# Core area of a ferrite-coupled toroidal plasma source

## Question

A plasma fills a closed channel that threads one or more ferrite cores. A primary winding on the cores drives the plasma as the secondary of a transformer.

(a) Find the magnetic flux that must link the plasma loop.
(b) Find the least total core cross-section.
(c) Find the primary voltage and the effect of the number of turns.
(d) Treat cores with separate windings.
(e) Include leakage flux of the plasma current.
(f) Allow for the radial variation of the flux density in ring cores.
(g) Verify the voltage ratio by a power balance.
(h) Evaluate the core area for an oxygen radical source.

## Premises and conventions

1. The closed curve $C$ runs once along the channel, is at rest, and has length $l$. The surface $S$ is bounded by $C$. Its normal and the direction of $C$ obey the right-hand rule.
2. The mean tangential electric field along $C$ is
$$\mathcal E(t)=\frac1l\oint_C \mathbf E\cdot d\boldsymbol\ell = E\sin\omega t ,\qquad \omega=2\pi f .$$
Here $E$ is the peak value that the plasma needs. If the requirement is stated as an rms value $E_{\rm rms}$, then $E=\sqrt2\,E_{\rm rms}$.
3. Each core is a closed ring threaded once by the channel. Core $k$ has cross-section $A_k$, and $A=\sum_k A_k$ is the total cross-section. Each ring is counted once, because it passes once through $S$.
4. The magnitude of the flux density may nowhere in a core exceed $B_{\max}$ at any time.
5. Coupling is ideal: all flux through $S$ runs inside the cores, every primary turn links the flux of the cores it surrounds, and the winding has no resistance. Part (e) relaxes the first of these conditions.

## Solution

### (a) Flux linking the plasma loop

Let $\Phi(t)=\int_S\mathbf B\cdot d\mathbf S$. Faraday's law for the curve $C$ at rest reads
$$\oint_C\mathbf E\cdot d\boldsymbol\ell=-\frac{d\Phi}{dt}.$$
By premise 2 the left side is $l\,\mathcal E(t)$, so
$$\frac{d\Phi}{dt}=-E\,l\sin\omega t .$$
Integration from $0$ to $t$ gives
$$\Phi(t)-\Phi(0)=-E\,l\int_0^t\sin\omega s\,ds=\frac{E\,l}{\omega}\left(\cos\omega t-1\right).$$
With the constant $\Phi_0=\Phi(0)-E\,l/\omega$ this becomes
$$\Phi(t)=\Phi_0+\frac{E\,l}{\omega}\cos\omega t .$$
The constant $\Phi_0$ is a steady flux, which induces no field. Over one period $\cos\omega t$ takes both values $+1$ and $-1$. The largest magnitude of the flux is therefore
$$\max_t|\Phi|=|\Phi_0|+\frac{E\,l}{\omega}\;\ge\;\frac{E\,l}{\omega}.$$
A steady flux of either sign raises the peak. The smallest possible peak flux belongs to $\Phi_0=0$ and equals
$$\hat\Phi=\frac{E\,l}{\omega}.$$

### (b) Least total cross-section

By ideal coupling the flux through $S$ is the sum of the core fluxes. Because $\nabla\cdot\mathbf B=0$ and no flux leaves the sides of a core, the flux of core $k$ can be evaluated on its perpendicular cross-section, even if $S$ cuts the core obliquely:
$$\Phi=\sum_k\int_{A_k}\mathbf B\cdot d\mathbf A .$$
The magnitude of a sum is at most the sum of the magnitudes, and $|\mathbf B|\le B_{\max}$ at every point. Hence
$$|\Phi(t)|\le\sum_k\int_{A_k}|\mathbf B|\,dA\le B_{\max}\sum_kA_k=B_{\max}A .$$
This holds at every instant, including the instant of largest flux. Together with part (a),
$$\frac{E\,l}{\omega}\le\max_t|\Phi|\le B_{\max}A ,$$
and division by $B_{\max}$ yields the required result:
$$\boxed{A\ge\frac{E\,l}{\omega B_{\max}}=\frac{E\,l}{2\pi f B_{\max}}}$$

The bound can be reached. Take $\Phi_0=0$ and a flux density that is uniform over all cross-sections, perpendicular to them and of the same sense in all cores. Then $\Phi=BA$, and the peak flux density is
$$\hat B=\frac{E\,l}{\omega A}.$$
It equals $B_{\max}$ when $A$ equals the bound. No smaller area can satisfy the premises.

The units agree: $E\,l$ is in volts, $\omega B_{\max}$ is in $\mathrm{T/s}=\mathrm{V/m^2}$, and their quotient is in $\mathrm{m^2}$.

### (c) Primary voltage and number of turns

Let one primary winding have $N$ turns, each surrounding all the cores. Its sense is chosen so that a current $i_1$ entering the positive terminal produces positive $\Phi$. The terminal voltage $v_1$ is the potential of the positive terminal minus that of the negative one.

Apply Faraday's law to the path that follows the wire from the positive to the negative terminal and returns through the space between the terminals. The wire has no resistance, so the electric field along it is zero. The return path, from the negative to the positive terminal, contributes $-v_1$. The path encloses the core flux $N$ times. Therefore
$$-v_1=-N\frac{d\Phi}{dt},\qquad v_1=N\frac{d\Phi}{dt}=-N E\,l\sin\omega t .$$
The minus sign follows from the chosen directions of $C$ and of the winding. The peak primary voltage is
$$\boxed{V_1=N E\,l}$$

Two ways of changing $N$ must be kept apart.

**Fixed plasma voltage.** The product $E\,l$ is prescribed. The peak flux $E\,l/\omega$ and the bound on $A$ contain no $N$. Adding turns raises $V_1$ in proportion to $N$ and leaves the flux unchanged, so it does not relax the flux limit.

**Fixed primary voltage.** Now $V_1$ is prescribed and $E\,l=V_1/N$. Substitution in the bound gives
$$A\ge\frac{V_1}{N\omega B_{\max}} .$$
Adding turns lowers the required area here, because it lowers the plasma voltage by the same factor. Such a change is of no help to a plasma that needs the original field.

### (d) Separate windings on identical cores

Let there be $m$ identical cores, each with its own ideal winding of $N$ turns, all wound in the same sense. Let $\Phi_k$ be the flux of core $k$, without a steady part. The voltage of winding $k$ is $N\,d\Phi_k/dt$.

In series, the voltages add:
$$v_1=N\sum_{k=1}^m\frac{d\Phi_k}{dt}=N\frac{d\Phi}{dt},$$
and the peak is again $N E\,l$.

In parallel, all windings have the same voltage. Their flux derivatives are then equal, so $\Phi_k=\Phi/m$ and
$$v_1=\frac Nm\frac{d\Phi}{dt},\qquad V_1=\frac{N E\,l}{m}.$$

The connection changes the primary voltage. The sum of the core fluxes remains $\Phi$ in both cases, so the bound on the total area $A$ is the same.

### (e) Leakage flux of the plasma current

Let the plasma be a resistance $R_p$ around the loop, with current $i_p$ counted positive along $C$. Then
$$E\,l\sin\omega t=R_p i_p,\qquad i_p=\frac{E\,l}{R_p}\sin\omega t .$$
Let the plasma current also produce a flux $L_\sigma i_p$ through $S$ outside the cores, with constant $L_\sigma\ge0$. The rest of the flux through $S$ is the core flux $\Phi_c$. Faraday's law becomes
$$E\,l\sin\omega t=-\frac{d\Phi_c}{dt}-L_\sigma\frac{di_p}{dt}.$$
Inserting $i_p$ and solving for the core term gives
$$-\frac{d\Phi_c}{dt}=E\,l\left(\sin\omega t+\frac{\omega L_\sigma}{R_p}\cos\omega t\right).$$
Integration without a steady part yields
$$\Phi_c=\frac{E\,l}{\omega}\left(\cos\omega t-\frac{\omega L_\sigma}{R_p}\sin\omega t\right).$$
A sum $a\cos\omega t-b\sin\omega t$ has amplitude $\sqrt{a^2+b^2}$, so
$$\hat\Phi_c=\frac{E\,l}{\omega}\sqrt{1+\left(\frac{\omega L_\sigma}{R_p}\right)^2}.$$
The step from flux to area in part (b) applies to $\Phi_c$ unchanged:
$$A\ge\frac{E\,l}{\omega B_{\max}}\sqrt{1+\left(\frac{\omega L_\sigma}{R_p}\right)^2}.$$
The root is at least 1. The ideal-coupling bound thus remains a necessary condition, and leakage makes the requirement stricter. For a winding that links $\Phi_c$ with all $N$ turns, the peak primary voltage $N\omega\hat\Phi_c$ grows by the same root. For $L_\sigma=0$ the results of (b) and (c) return.

### (f) Ring cores with radial variation

Return to ideal coupling. Let $m$ identical rings have inner radius $r_1$, outer radius $r_2$, height $h$ and rectangular section. Their permeability $\mu$ is real, constant and uniform. The field in each ring is azimuthal and depends on the distance $r$ from its axis alone. Displacement current is left out of Ampère's law. The winding of part (c) surrounds all the rings.

The hole of every ring carries the same net current
$$i_\mu=N i_1+i_p ,$$
where both terms are positive if they produce positive $\Phi$. Ampère's law on a circle of radius $r$ inside a ring gives
$$2\pi r H=i_\mu,\qquad B(r)=\frac{\mu i_\mu}{2\pi r}.$$
The flux density falls with $r$, so the limit is reached first at the inner edge. With $B_1=B(r_1)$,
$$B(r)=B_1\frac{r_1}{r}.$$
The flux of all rings is
$$\Phi=m h\int_{r_1}^{r_2}B_1\frac{r_1}{r}\,dr=m h r_1B_1\ln\frac{r_2}{r_1}.$$
The total cross-section is $A=m h(r_2-r_1)$. Hence
$$\Phi=\eta B_1A,\qquad \eta=\frac{r_1\ln(r_2/r_1)}{r_2-r_1}.$$
For $r>r_1$ the integrand $r_1/r$ is below 1, so its mean over the section, which is $\eta$, is below 1.

A steady part of the flux is absent when $i_\mu$ has no steady part. The peak of $\Phi$ is then $E\,l/\omega$, and the peak flux density at the inner edge is
$$\hat B_1=\frac{E\,l}{\omega m h r_1\ln(r_2/r_1)} .$$
The permeability has cancelled. The condition $\hat B_1\le B_{\max}$ becomes
$$\boxed{A\ge\frac{E\,l}{\eta\,\omega B_{\max}}}$$
This is larger than the bound of part (b) by the factor $1/\eta$. The number of rings is the smallest whole number $m$ with
$$m\ge\frac{E\,l}{\eta\,\omega B_{\max}h(r_2-r_1)} .$$

### (g) Power balance

The premises of (f) also fix the primary current. From the flux integral,
$$\Phi=P i_\mu,\qquad P=\frac{m\mu h}{2\pi}\ln\frac{r_2}{r_1},$$
so that
$$i_\mu=\frac{E\,l}{\omega P}\cos\omega t,\qquad i_1=\frac{i_\mu-i_p}{N}.$$
For the resistive plasma of part (e) with $L_\sigma=0$, the power entering the primary is
$$v_1i_1=-E\,l\sin\omega t\left(\frac{E\,l}{\omega P}\cos\omega t-\frac{E\,l}{R_p}\sin\omega t\right).$$
Over a period the mean of $\sin\omega t\cos\omega t$ is zero and the mean of $\sin^2\omega t$ is $1/2$. Therefore
$$\langle v_1i_1\rangle=\frac{(E\,l)^2}{2R_p},$$
which is the mean power $\langle R_pi_p^2\rangle$ absorbed by the plasma. The turns cancel: the voltage is multiplied by $N$ and the current is divided by $N$. This confirms the voltage ratio of part (c).

### (h) Numerical illustration: oxygen radical source

The source runs at $f=$ 400 kHz with a plasma loop of length $l=$ 0.4 m. The oxygen plasma is represented by an assumed peak field $E=$ 250 V/m. The ferrite is represented by an assumed limit $B_{\max}=$ 0.05 T. The model rings have assumed dimensions $r_1=$ 20 mm, $r_2=$ 40 mm and $h=$ 25 mm. Coupling is ideal, and one winding surrounds all rings. The results below belong to this model.

**Flux.** The angular frequency is $\omega=$ 2.51 × 10⁶ s$^{-1}$. The peak loop voltage is $E\,l=$ 100 V, and the peak flux is
$$\hat\Phi=\frac{E\,l}{\omega}=3.98 × 10⁻⁵\ \mathrm{V\,s}.$$

**Least area.** With uniform flux density,
$$A_{\min}=\frac{E\,l}{\omega B_{\max}}=7.96\ \mathrm{cm^2}.$$

**Ring cores.** One ring has the cross-section $h(r_2-r_1)=$ 5 cm$^2$, and the radial factor is $\eta=$ 0.693. The required total area rises to
$$\frac{A_{\min}}{\eta}=11.5\ \mathrm{cm^2}.$$
Division by the area of one ring gives 2.30, so the source needs 3 rings. Their total cross-section is 15 cm$^2$, and the peak flux density at the inner edge is 0.0383 T, below the limit.

The uniform-field bound taken alone would admit 2 rings. The inner edge would then reach 0.0574 T, above the limit. The radial factor therefore decides the number of rings in this model.

In which part of the core section is the limit exceeded if only 2 rings are used? The plot shows the peak flux density from the inner to the outer edge of a ring for 2 and 3 rings, with the peak loop voltage held at 100 V and the frequency at 400 kHz. With 2 rings the flux density lies above $B_{\max}$ from the inner edge out to $r=$ 23.0 mm, while with 3 rings it stays below the limit across the whole section.

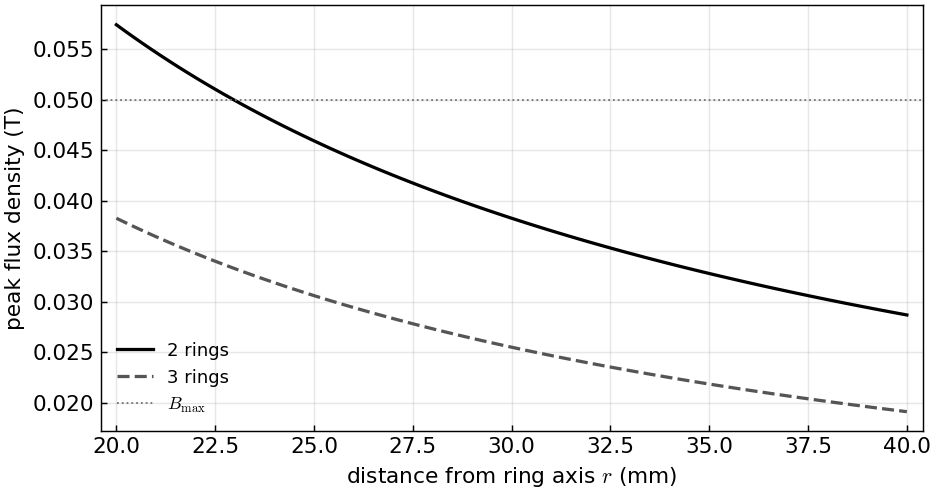

**Turns.** At fixed plasma voltage the rings chosen above give:

| Turns $N$ | Peak primary voltage (V) | Peak flux density at inner edge (T) |
|---|---|---|
| 2 | 200 | 0.0383 |
| 4 | 400 | 0.0383 |
| 8 | 800 | 0.0383 |

The primary voltage follows $N$, while the flux density stays the same. If instead the primary is held at the voltage of the row $N=4$ and the turns are raised to 8, the plasma field falls to 125 V/m, half of the required value.

**Answer.** The least core area for uniform flux density is 7.96 cm$^2$. The specified rings require at least 11.5 cm$^2$, which is met by 3 rings for any number of primary turns.